# How the cost of variational Monte Carlo grows with electron number

**Student:** A larger cell has a noisier energy, and each step of the simulation takes longer. How can one power of the electron number describe all that?

**Lecturer:** We have to say which error is held fixed, and we shall get two powers in each case. The cost is the number of sweeps times the time per sweep. The number of sweeps follows from the variance of the energy and from the correlation between successive samples. We take these ingredients in turn.

## What is being estimated

**Lecturer:** Put $N$ electrons in a periodic cell with fixed ions, and let the cell grow at constant density. The Hamiltonian $H$ is the kinetic energy plus a local potential. Write $\mathbf R$ for all the electron positions and take a real trial function $\Psi(\mathbf R)$. Variational Monte Carlo samples the density $P=\Psi^2/\int\Psi^2\,d\mathbf R$ and averages the local energy $E_L=H\Psi/\Psi$. With angle brackets for averages over $P$,

$$
E_V=\frac{\int\Psi H\Psi\,d\mathbf R}{\int\Psi^2\,d\mathbf R}=\langle E_L\rangle,\qquad
\sigma^2=\langle E_L^2\rangle-E_V^2 . \tag{1}
$$

I assume that $\sigma^2$ is finite. A *sweep* is one attempted move of each electron, followed by one evaluation of $E_L$. The *cost* is the total processor time.

**Student:** And is the error the distance from the true ground-state energy?

**Lecturer:** No. Here *error* means one standard deviation of our estimate of $E_V$, for the given trial function in the given cell.

## The variance of the local energy

**Student:** The energy is proportional to $N$. Why shouldn't its fluctuation be proportional to $N$ too, and the variance to $N^2$?

**Lecturer:** Start with $n$ identical fragments that do not interact, so that $H=\sum_j H_j$. Size consistency means that the trial function then factorises, $\Psi=\prod_j\psi_j$, with the same fragment function whatever $n$ is. Each $H_j$ acts on its own factor and the other factors cancel:

$$
E_L=\sum_{j=1}^{n}\frac{H_j\psi_j}{\psi_j}=\sum_{j=1}^{n}\mathcal E_j .
$$

The density $P$ factorises as well, so the $\mathcal E_j$ are independent random variables. Their covariances vanish, and $\sigma^2$ is $n$ times the variance of one fragment.

**Student:** Your product isn't antisymmetric under exchange of electrons between fragments.

**Lecturer:** Let the fragment functions occupy disjoint regions of space, and antisymmetrise. You get one term for each way of distributing the electrons among the fragments. At any configuration at most one of those terms is nonzero, and it is the original product with the electrons relabelled, up to a sign. Relabelling leaves the local energy unchanged, so its distribution is the same as before.

**Student:** But the cells of a crystal do interact. Why should the argument survive that?

**Lecturer:** It needs a further premise. Divide the simulation cell into $n$ primitive cells with $\nu$ electrons each on average, so that $N=\nu n$. Assign to each electron its own kinetic term in $E_L$, its potential energy in the field of the ions, and half of each of its pair interactions. Let $\mathcal E_j$ be the sum of these shares over the electrons currently in primitive cell $j$, plus $1/n$ of any constant energy. Again $E_L=\sum_j\mathcal E_j$.

Take $P$ to be invariant when all electrons are shifted by a primitive lattice vector. The covariance of $\mathcal E_j$ and $\mathcal E_k$ is then a function $C_n(\mathbf d)$ of the lattice vector $\mathbf d$ between the two cells, taken as its shortest periodic image. Each of the $n$ values of $\mathbf d$ occurs $n$ times in the double sum, so

$$
\sigma^2=\sum_{j,k}\operatorname{cov}(\mathcal E_j,\mathcal E_k)=n\sum_{\mathbf d}C_n(\mathbf d). \tag{2}
$$

By *short-range correlation* I mean that $C_n(\mathbf d)$ tends to a limit $C(\mathbf d)$ as the cell grows, and that $|C_n(\mathbf d)|\le g(\mathbf d)$ for some $g$ that is independent of $n$ and has a finite sum over the infinite lattice. The dominated convergence theorem then lets us take the limit inside the sum:

$$
\frac{\sigma^2}{N}\longrightarrow v=\frac1\nu\sum_{\mathbf d}C(\mathbf d). \tag{3}
$$

I assume $v>0$, and from here on I use the limiting form $\sigma^2=vN$ as the model at every size.

**Student:** With Coulomb forces in $H$, aren't you assuming the very thing you need?

**Lecturer:** I am assuming a condition on $\Psi$ and $H$ together, since the kinetic and potential terms both enter $\mathcal E_j$. Equation (2) shows what the condition does. Suppose every pair of distinct cells shared a covariance $c_0>0$ independent of $n$. Then $\sigma^2=nC_n(0)+n(n-1)c_0$, and you would have your $N^2$. Suppose instead that the cells form a ring with $C_n(d)=C(0)\lambda^{|d|}$ and $0\le\lambda<1$. Summing the geometric series on both sides of $d=0$ gives

$$
\frac{\sigma^2}{n}\longrightarrow C(0)\left(1+\frac{2\lambda}{1-\lambda}\right)=C(0)\,\frac{1+\lambda}{1-\lambda}.
$$

These decaying correlations change the coefficient and leave the variance linear in $N$.

## The error of the mean

**Student:** Can I now divide the variance by the number of samples? Each configuration is made from the previous one.

**Lecturer:** That dependence has to be counted. Take a stationary Markov chain with distribution $P$, and let $E_1,\dots,E_M$ be the local energies from $M$ successive sweeps. Define the autocorrelation $\rho_t$ by $\operatorname{cov}(E_k,E_{k+t})=\sigma^2\rho_t$. The variance of the mean $\bar E$ is $1/M^2$ times the sum of all $M^2$ covariances. There are $M$ terms with lag zero and $2(M-t)$ terms with lag $t$, so

$$
\operatorname{var}\bar E=\frac{\sigma^2\tau_M}{M},\qquad
\tau_M=1+2\sum_{t=1}^{M-1}\left(1-\frac tM\right)\rho_t . \tag{4}
$$

If $\sum_t|\rho_t|$ is finite, dominated convergence gives

$$
\tau_M\longrightarrow\tau=1+2\sum_{t=1}^{\infty}\rho_t ,
$$

which I take to be positive. This is the integrated autocorrelation time, measured in sweeps, in the convention where independent samples have $\tau=1$. In a long run the error $\varepsilon$ of the total energy therefore obeys

$$
\varepsilon^2=\frac{\tau\sigma^2}{M}=\frac{\tau vN}{M}. \tag{5}
$$

**Student:** How long is a long run?

**Lecturer:** We can answer that for $\rho_t=r^t$ with $0\le r<1$. The finite geometric sum and its derivative with respect to $r$ give

$$
\sum_{t=1}^{M-1}\left(1-\frac tM\right)r^t=\frac{r}{1-r}-\frac{r(1-r^M)}{M(1-r)^2}.
$$

Hence $\tau=(1+r)/(1-r)$. Since $\tau^2-1=4r/(1-r)^2$, it follows that

$$
\tau_M=\tau-\frac{(\tau^2-1)(1-r^M)}{2M},\qquad
0\le\frac{\tau-\tau_M}{\tau}<\frac{\tau}{2M}. \tag{6}
$$

For this chain the relative correction to (5) is below half of $\tau/M$.

**Student:** Shouldn't a larger system take longer to forget its configuration?

**Lecturer:** The unit of time already grows with the system, because one sweep attempts to move every electron. For independent fragments, each following its own copy of the same chain, the covariance at lag $t$ is $n$ times that of one fragment. So is the variance, and $n$ cancels from $\rho_t$. For the interacting crystal I take it as a premise that $\tau$ is independent of $N$. If it grew as $N^z$, equation (5) would multiply the required number of sweeps by that same factor.

## The time per sweep

**Lecturer:** Take equal numbers of up and down spins and a Slater–Jastrow function,

$$
\Psi=e^{J}\det D^{\uparrow}\det D^{\downarrow},\qquad D_{ij}=\phi_j(\mathbf r_i).
$$

Each matrix is dense and has order $m=N/2$, and $J$ is a sum of one-electron and pair terms. I assume that one value of an orbital, a Jastrow term or a periodic potential, derivatives included, takes a time independent of $N$. I also assume that the fraction of accepted moves is independent of $N$.

**Student:** A determinant by elimination takes of order $m^3$ operations, and a sweep has $N$ moves. Isn't that already $N^4$ per sweep?

**Lecturer:** We avoid recomputing it by storing the inverse $B=D^{-1}$. Moving electron $i$ to $\mathbf r_i'$ replaces row $i$ of one matrix by the values $u_j=\phi_j(\mathbf r_i')$. Write the new matrix as $D'=D+\mathbf e_i\mathbf w^{T}$, where $\mathbf e_i$ is the $i$th unit column and $w_j=u_j-D_{ij}$. The matrix determinant lemma gives

$$
q=\frac{\det D'}{\det D}=1+\mathbf w^{T}B\,\mathbf e_i=\sum_{j=1}^{m}u_jB_{ji}, \tag{7}
$$

where the last step uses $\sum_jD_{ij}B_{ji}=1$. For a symmetric proposal, the Metropolis acceptance probability is $\min(1,q^2e^{2\Delta J})$, with $\Delta J$ the change in $J$. It requires $m$ orbital values, one scalar product of length $m$ and the changes in $N-1$ pair terms. An attempted move thus takes a time of order $N$, and the $N$ attempts of a sweep take a time of order $N^2$.

**Student:** After an accepted move your stored inverse is out of date.

**Lecturer:** We update it with the Sherman–Morrison formula,

$$
B'=B-\frac{(B\,\mathbf e_i)(\mathbf w^{T}B)}{q}. \tag{8}
$$

An accepted move has $q\ne0$, so the division is allowed. To check the formula, multiply by $D'$ and use $\mathbf w^TB\,\mathbf e_i=q-1$:

$$
D'B'=I+\mathbf e_i\mathbf w^{T}B\left(1-\frac1q-\frac{q-1}{q}\right)=I .
$$

The row $\mathbf w^TB$ and the outer product each take of order $m^2$ operations. A fixed fraction of the $N$ moves is accepted, so the updates take a time of order $N^3$ per sweep.

**Student:** You still have to evaluate the local energy.

**Lecturer:** A determinant is linear in each row, so the same inverse gives

$$
\frac{\nabla_i^2\det D}{\det D}=\sum_{j=1}^{m}\nabla^2\phi_j(\mathbf r_i)\,B_{ji},
$$

and likewise for the gradient. These sums and the derivatives of $J$ take of order $N$ operations per electron. The interaction energy has $N(N-1)/2$ pair terms. The local energy therefore adds a time of order $N^2$. Keeping the leading power of each kind of work defines our cost model,

$$
t_{\rm sweep}=aN^2+bN^3. \tag{9}
$$

The positive constant $a$ collects the attempted moves and the local energy, and the positive constant $b$ belongs to the inverse updates.

## The two scaling laws

**Lecturer:** First fix the error $\varepsilon$ of the total energy. Equation (5) requires $M=\tau vN/\varepsilon^2$ sweeps. Multiplying by (9) gives

$$
\boxed{T_{\rm tot}=\frac{\tau v}{\varepsilon^2}\left(aN^3+bN^4\right).} \tag{10}
$$

Now fix the error per electron, $\delta=\varepsilon/N$. Substituting $\varepsilon=N\delta$ gives $M=\tau v/(N\delta^2)$, and the cost is

$$
\boxed{T_{\rm el}=\frac{\tau v}{\delta^2}\left(aN+bN^2\right).} \tag{11}
$$

**Student:** So the larger cell needs fewer sweeps, although its energy is noisier?

**Lecturer:** The quantity you now want is $E_L/N$, whose variance is $\sigma^2/N^2=v/N$. Each sweep averages over more of the crystal. The total number of attempted one-electron moves is $MN=\tau v/\delta^2$, which is independent of the cell size. What grows is the time per move, $aN+bN^2$, and their product is (11).

**Student:** Which of the two powers should I quote?

**Lecturer:** The two terms are equal at $N_\times=a/b$. Logarithmic differentiation gives the local exponents

$$
\frac{d\ln T_{\rm el}}{d\ln N}=\frac{a+2bN}{a+bN}=1+\frac{N}{N+N_\times},\qquad
\frac{d\ln T_{\rm tot}}{d\ln N}=3+\frac{N}{N+N_\times}. \tag{12}
$$

As $N$ passes through $N_\times$, the first rises from 1 towards 2 and the second from 3 towards 4.

**Student:** I still object to (11). For a large enough cell it asks for less than one sweep.

**Lecturer:** By then the long-run premise behind (5) has been violated. Let us require $M\ge K\tau$ for some fixed large $K$. For the chain in (6), this keeps the relative correction to the variance below half of $1/K$. At fixed $\delta$ the requirement reads $v/(N\delta^2)\ge K$, or

$$
N\le N_{\max}=\frac{v}{K\delta^2}. \tag{13}
$$

Beyond $N_{\max}$ the run stays at $K\tau$ sweeps and costs $K\tau(aN^2+bN^3)$, while the error falls below the target. At fixed $\varepsilon$ the number of sweeps grows with $N$, so the requirement, once met, holds for all larger cells.

Both laws count sweeps of a stationary chain. Discarding $M_{\rm eq}$ initial sweeps adds $M_{\rm eq}(aN^2+bN^3)$, which is a fraction $M_{\rm eq}/M$ of the sampling cost.

The premises of (10) and (11) are thus a variance $vN$, an autocorrelation time independent of $N$, the sweep time (9), and a stationary run of many autocorrelation times.

## The cohesive energy of silicon

**Student:** Which law applies to a cohesive energy? It is obtained from the total energy of a cell.

**Lecturer:** It is obtained from that energy divided by the number of atoms $N_{\rm at}$. Take a model of diamond-structure silicon in which each ion is a local potential and contributes four valence electrons, so that $N=4N_{\rm at}$. With binding counted as positive,

$$
E_{\rm coh}=E_{\rm atom}-\frac{E_{\rm cell}}{N_{\rm at}} .
$$

The free atom and the cell are sampled in independent runs, so their variances add. If $\eta$ is the error of $E_{\rm coh}$ and $\eta_{\rm atom}$ that of the free-atom energy, then

$$
\eta^2=\eta_{\rm atom}^2+\left(\frac{\varepsilon}{N_{\rm at}}\right)^2=\eta_{\rm atom}^2+(4\delta)^2 .
$$

A fixed $\eta$ therefore means a fixed $\delta$, and (11) applies. Ask for $\eta$ = 5 meV per atom, and let one free-atom run, whose cost we count separately, supply $\eta_{\rm atom}$ = 3 meV. The cell runs must then reach $\delta$ = 1.0 meV per electron.

For the model I assume $v$ = 15 eV² per electron, $\rho_t=r^t$ with $\tau$ = 3 sweeps, $a$ = 200 ns and $b$ = 1 ns. The resulting times belong to this assumed model. The cells consist of $L\times L\times L$ two-atom primitive cells, with $L$ running from two to five.

For comparison, the last column applies (10) with the total-energy error held at $\varepsilon$ = 64 meV, the value reached in the smallest cell.

| Atoms | $N$ | $t_{\rm sweep}$ (ms) | Sweeps at fixed $\delta$ | $T_{\rm el}$ (s) | $T_{\rm tot}$ (s) |
|---|---|---|---|---|---|
| 16 | 64 | 1.08 | 7.03 × 10⁵ | 760 | 760 |
| 54 | 216 | 19.4 | 2.08 × 10⁵ | 4040 | 4.61 × 10⁴ |
| 128 | 512 | 187 | 8.79 × 10⁴ | 1.64 × 10⁴ | 1.05 × 10⁶ |
| 250 | 1000 | 1200 | 45000 | 54000 | 1.32 × 10⁷ |

**Student:** Is the run for the largest cell still long enough?

**Lecturer:** Choose $K$ = 1000. Equation (13) gives $N_{\max}$ = 15000 electrons, above all four cells. The largest cell has the fewest sweeps, and there the bound in (6) is 3.3 × 10⁻⁵. An assumed equilibration of $M_{\rm eq}$ = 1000 sweeps would add 2.2 percent to its cost.

The crossover is at $N_\times$ = 200 electrons, inside our range of cells, and the local exponent of $T_{\rm el}$ rises from 1.24 in the smallest cell to 1.83 in the largest. Going from 16 to 250 atoms multiplies the electron number by 15.6. At fixed error in the total energy, that multiplies the cost by 1.73 × 10⁴. At fixed error in the cohesive energy per atom, it multiplies the cost by 71.0.

Both cost curves steepen by one power of $N$ around $N_\times$, where the two terms of (11), also drawn separately, cross. The logarithmic plot shows (10) at $\varepsilon$ = 64 meV and (11) at $\delta$ = 1.0 meV per electron, with the assumed $v$, $\tau$, $a$ and $b$. The two costs agree at $N$ = 64, where the error targets coincide, and their ratio $T_{\rm tot}/T_{\rm el}$ grows as $N^2$ throughout.

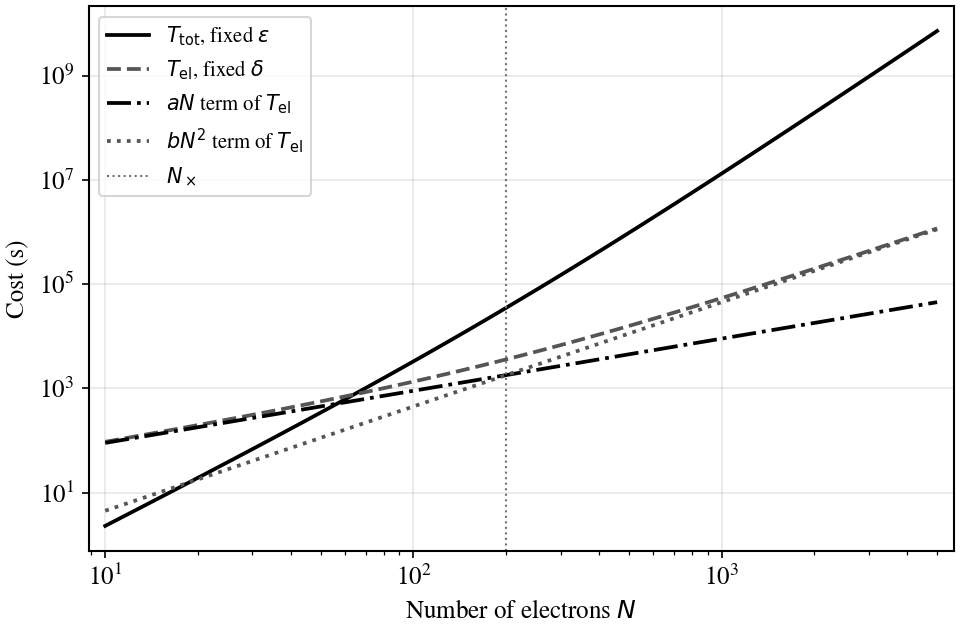

